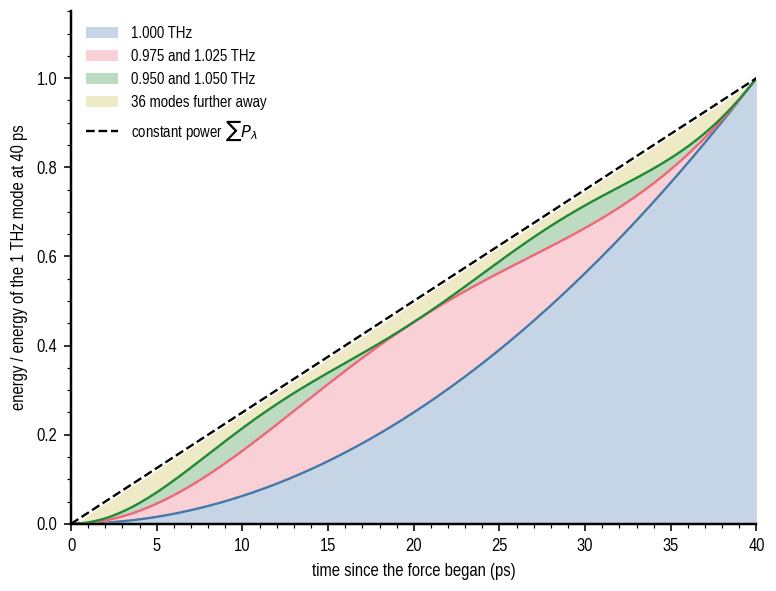

**Blue edge, from 0 to 40 ps.** A steady 1 THz force, such as an atom of the wrong isotope exerts when a sound wave shakes a crystal, drives 41 vibrational modes that start at rest. In this model they are evenly spaced and equally coupled. The blue mode matches the force exactly, so its amplitude grows in proportion to time and its energy as time squared. Compare the edge at 20 and 40 ps: doubling the time quadruples the energy. This mode alone has no constant rate of absorption.

**Salmon band, its full length.** These two modes are off by 0.025 THz. They take energy while the force stays roughly in step with them, then hand it back. The band is thickest when force and mode have slipped by half a cycle, and it closes after a full one: $0.025\ \text{THz}\times40\ \text{ps}=1$.

**Green band, where it pinches shut midway.** Read the time there and take its reciprocal. You get the detuning of the green modes, without the legend. A mode's distance from resonance is written in the time it takes to empty.

**Yellow band, at 5 ps.** Here the distant modes hold over a third of the total. A force that has acted for a time $t$ has a frequency defined only to about $1/t$, which at 5 ps is 0.2 THz, or eight mode spacings. The response therefore reaches past the green modes: the two nearest yellow ones, three spacings off, each hold about 60% of the blue mode's energy, and those further out add smaller amounts. By 10 ps the window has halved and the yellow share is down to about an eighth.

**Dashed line, anywhere along it.** The resonant response grows as $t^2$, while the window of responding modes narrows as $1/t$. Their product grows as $t$. The straight line therefore belongs to the whole set of modes, and its slope is the constant power $\sum_\lambda P_\lambda$, where $P_\lambda$ is the effective power assigned to mode $\lambda$. Such a constant power lets a scattered wave have a lifetime. (Only the near-resonant response is kept, so the first picosecond, a single period of the force, is not to be taken literally.)

**Blue edge against dashed line, from 35 to 40 ps.** Compare the two rises. Blue gains nearly twice as much as the line, yet the total stays on the line, because the detuned modes are paying back the difference.

**Top right corner.** All detuned modes are empty together, and blue holds everything. The force has now lasted long enough to resolve the spacing between modes, and the constant rate ends here. Carry the same formulas on to 80 ps: the detuned modes are empty again, blue stands at $2^2=4$, and the dashed line would reach only 2. Halving the mode spacing, as in a larger crystal, would move this corner out to 80 ps.